# Nijboer diffraction integral of a Zernike aberration

## Statement

Let $n\ge m\ge 0$ be integers with $n-m$ even, and put $p=(n-m)/2$. The Zernike radial polynomial is

$$R_n^m(\rho)=\sum_{k=0}^{p}\frac{(-1)^k\,(n-k)!}{k!\,(p-k)!\,(m+p-k)!}\,\rho^{\,n-2k}.$$

**Radial integral.** For every $v>0$,

$$\int_0^1 R_n^m(\rho)\,J_m(v\rho)\,\rho\,d\rho=(-1)^{(n-m)/2}\,\frac{J_{n+1}(v)}{v}. \tag{1}$$

**Image amplitude.** If the pupil phase is $\Phi=a\,R_n^m(\rho)\cos m\theta$, the in-focus amplitude of a point object is, to first order in $a$,

$$U_1(v,\psi)=\frac{2J_1(v)}{v}+2a\,i(-i)^n\cos(m\psi)\,\frac{J_{n+1}(v)}{v}. \tag{2}$$

The first term is the Airy amplitude. The aberration adds one Bessel term. For three-foil, $n=m=3$,

$$U_1(v,\psi)=\frac{2}{v}\left[J_1(v)-a\cos(3\psi)\,J_4(v)\right]. \tag{3}$$

## Premises and conventions

- The field is scalar and monochromatic with vacuum wavelength $\lambda$ and time factor $e^{-i\omega t}$.
- The object is a point. The pupil is circular and has uniform amplitude. Its polar coordinates are $(\rho,\theta)$, with $\rho=1$ at the edge.
- The image point lies in the focal plane at polar coordinates $(r,\psi)$. The image axes are parallel to the pupil axes, and $v=2\pi\,\mathrm{NA}\,r/\lambda$, where $\mathrm{NA}$ is the image-side numerical aperture.
- $\Phi$ is the phase added to the pupil field. A coefficient of $A$ wavelengths gives $a=2\pi A$.

A wave from pupil position $(\rho,\theta)$ travels towards the axis, so its transverse wave vector points opposite to that position. With the unaberrated central amplitude set to 1, the diffraction integral is

$$U(v,\psi)=\frac1\pi\int_0^{2\pi}\!\!\int_0^1 e^{i\Phi(\rho,\theta)}\,e^{-iv\rho\cos(\theta-\psi)}\,\rho\,d\rho\,d\theta. \tag{4}$$

## Proof of the radial integral

**Step 1: derivative form of the polynomial.** Put $t=\rho^2$. The binomial theorem and $m+2p=n$ give

$$t^{m+p}(t-1)^p=\sum_{k=0}^{p}(-1)^k\frac{p!}{k!(p-k)!}\,t^{\,n-k}.$$

Differentiating $p$ times turns $t^{n-k}$ into $\frac{(n-k)!}{(m+p-k)!}\,t^{m+p-k}$, because $n-p=m+p$. Division by $p!$ and multiplication by $t^{-m/2}$ reproduce the defining sum:

$$R_n^m(\rho)=\frac{t^{-m/2}}{p!}\,\frac{d^p}{dt^p}\left[t^{m+p}(t-1)^p\right]. \tag{5}$$

**Step 2: moments.** For an integer $s\ge0$ define

$$M_s=\int_0^1R_n^m(\rho)\,\rho^{m+2s}\,\rho\,d\rho .$$

Since $\rho\,d\rho=dt/2$, equation (5) gives

$$M_s=\frac{1}{2\,p!}\int_0^1t^s\,\frac{d^p}{dt^p}\left[t^{m+p}(t-1)^p\right]dt.$$

Integrate by parts $p$ times. The bracket has a zero of order $p$ at $t=1$ and of order $m+p\ge p$ at $t=0$, so its derivatives below order $p$ vanish at both ends and every boundary term is zero. Hence

$$M_s=\frac{(-1)^p}{2\,p!}\int_0^1\frac{d^p t^s}{dt^p}\,t^{m+p}(t-1)^p\,dt.$$

For $s<p$ the derivative of $t^s$ vanishes, and $M_s=0$. For $s\ge p$ it equals $\frac{s!}{(s-p)!}\,t^{s-p}$. The beta integral then gives

$$\int_0^1t^{s+m}(t-1)^p\,dt=(-1)^p\,\frac{(s+m)!\,p!}{(s+m+p+1)!}.$$

The two signs cancel, and

$$M_s=\frac{s!\,(s+m)!}{2\,(s-p)!\,(s+m+p+1)!}\qquad(s\ge p). \tag{6}$$

**Step 3: summation.** The Bessel series

$$J_m(v\rho)=\sum_{s=0}^{\infty}\frac{(-1)^s}{s!\,(s+m)!}\left(\frac{v\rho}{2}\right)^{m+2s}$$

converges uniformly for $0\le\rho\le1$ at fixed $v$, so it may be integrated term by term. Inserting (6) and writing $s=p+q$ gives

$$\int_0^1R_n^mJ_m(v\rho)\rho\,d\rho
=\frac{(-1)^p}{2}\sum_{q=0}^{\infty}\frac{(-1)^q}{q!\,(q+n+1)!}\left(\frac v2\right)^{n+2q}.$$

Taking out one factor $(v/2)^{-1}$ leaves the series of $J_{n+1}(v)$. The prefactor becomes $(-1)^p/v$, which proves (1).

## Proof of the image amplitude

**Step 4: linearisation.** For real $\Phi$, Taylor's formula with integral remainder reads

$$e^{i\Phi}=1+i\Phi-\int_0^\Phi(\Phi-u)e^{iu}\,du,$$

so $|e^{i\Phi}-1-i\Phi|\le\Phi^2/2$. The first-order amplitude $U_1$ follows from (4) by replacing $e^{i\Phi}$ with $1+i\Phi$.

**Step 5: angular integral.** The Jacobi–Anger expansion is

$$e^{-iz\cos\varphi}=\sum_{l=-\infty}^{\infty}(-i)^lJ_l(z)e^{il\varphi}.$$

Multiply by $\cos m\theta$, set $\varphi=\theta-\psi$ and integrate over $\theta$. For $m>0$ the terms $l=\pm m$ survive. Because $J_{-m}=(-1)^mJ_m$, both carry the factor $(-i)^mJ_m(z)$, and

$$\int_0^{2\pi}\cos(m\theta)\,e^{-iz\cos(\theta-\psi)}\,d\theta=2\pi(-i)^m J_m(z)\cos m\psi. \tag{7}$$

For $m=0$ the single term $l=0$ gives the same formula.

**Step 6: assembly.** The term 1 in $1+i\Phi$ contributes $2\int_0^1J_0(v\rho)\rho\,d\rho=2J_1(v)/v$, by (1) with $n=m=0$. By (7) and (1), the term $i\Phi$ contributes

$$2ia\,(-i)^m(-1)^{(n-m)/2}\cos(m\psi)\,\frac{J_{n+1}(v)}{v}.$$

Since $(-i)^2=-1$, the factor $(-1)^{(n-m)/2}$ equals $(-i)^{n-m}$, and the phase factors combine to $i(-i)^n$. This proves (2). For $n=3$, $i(-i)^3=-1$, which proves (3). $\square$

A sine aberration is a cosine aberration rotated by $\pi/(2m)$, so $\sin m\psi$ then replaces $\cos m\psi$. For a sum of Zernike terms, $i\Phi$ is linear in the coefficients, and each term adds its own Bessel term.

## Consequences

**Error bound for three-foil.** Integrating the bound of Step 4 over the pupil gives

$$|U-U_1|\le\frac{a^2}{2\pi}\int_0^{2\pi}\cos^2(3\theta)\,d\theta\int_0^1\rho^7\,d\rho=\frac{a^2}{16}. \tag{8}$$

**Intensity.** Let $I=|U|^2$. For even $n$ the added term is imaginary and the Airy amplitude is real, so $I$ has no term linear in $a$. For three-foil the added term is real, and

$$I=\frac{4J_1^2(v)}{v^2}-\frac{8a\cos(3\psi)\,J_1(v)J_4(v)}{v^2}+O(a^2).$$

The linear term is unchanged under $\psi\to\psi+2\pi/3$, which gives the image its threefold symmetry at this order.

## Numerical illustration: three-foil on an i-line pinhole image

A mask pinhole is modelled as a point object, illuminated at a wavelength of 365 nm. The model projection lens has an assumed numerical aperture of 0.6 and an assumed three-foil coefficient $A=$ 0.02 wavelengths. The amplitude is evaluated at image radius $r=$ 300 nm.

The parameters of (3) are

$$a=2\pi A,\qquad v=\frac{2\pi\,\mathrm{NA}\,r}{\lambda},$$

with values $a=$ 0.1257 and $v=$ 3.099. The Bessel functions are $J_1(v)=$ 0.3015 and $J_4(v)=$ 0.1454.

The table compares (3) with direct numerical integration of (4), which retains the full exponential $e^{i\Phi}$. For three-foil, $\theta\to\theta+\pi$ reverses the sign of the total phase in (4), so the imaginary part of $U$ vanishes and the directly integrated amplitude is real.

| Azimuth $\psi$ | $U_1$ from (3) | $U$ from (4) | $U_1^2$ |
|---|---|---|---|
| $0$ | 0.1828 | 0.1830 | 0.03342 |
| $\pi/6$ | 0.1946 | 0.1947 | 0.03787 |
| $\pi/3$ | 0.2064 | 0.2065 | 0.04260 |

In all three rows the two amplitudes differ by less than the bound $a^2/16=$ 9.87 × 10⁻⁴ of (8).

At $\psi=\pi/6$ the three-foil term vanishes and $U_1$ is the Airy amplitude. At this radius the image is darker than the Airy pattern along $\psi=0$ and brighter along $\psi=\pi/3$. Relative to the Airy intensity at the same radius, the difference between these two directions is

$$\frac{U_1^2(v,\pi/3)-U_1^2(v,0)}{\left[2J_1(v)/v\right]^2}=\frac{4a\,J_4(v)}{J_1(v)},$$

which equals **24.2 %** for this model lens.

The plot below shows the first-order intensity $U_1^2$ against image radius along the three azimuths of the table, with $\lambda=$ 365 nm, $\mathrm{NA}=$ 0.6 and $A=$ 0.02 wavelengths held fixed. Inside the first Airy zero the image is brighter along $\psi=\pi/3$ than along $\psi=0$. In the first bright ring the order is reversed, because $J_1$ has changed sign and $J_4$ has not.

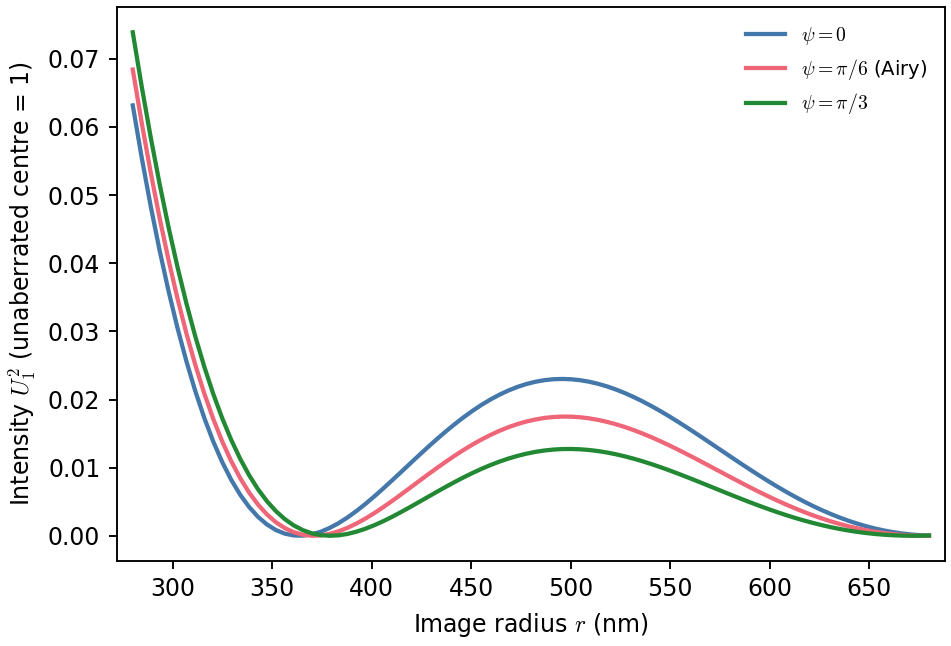

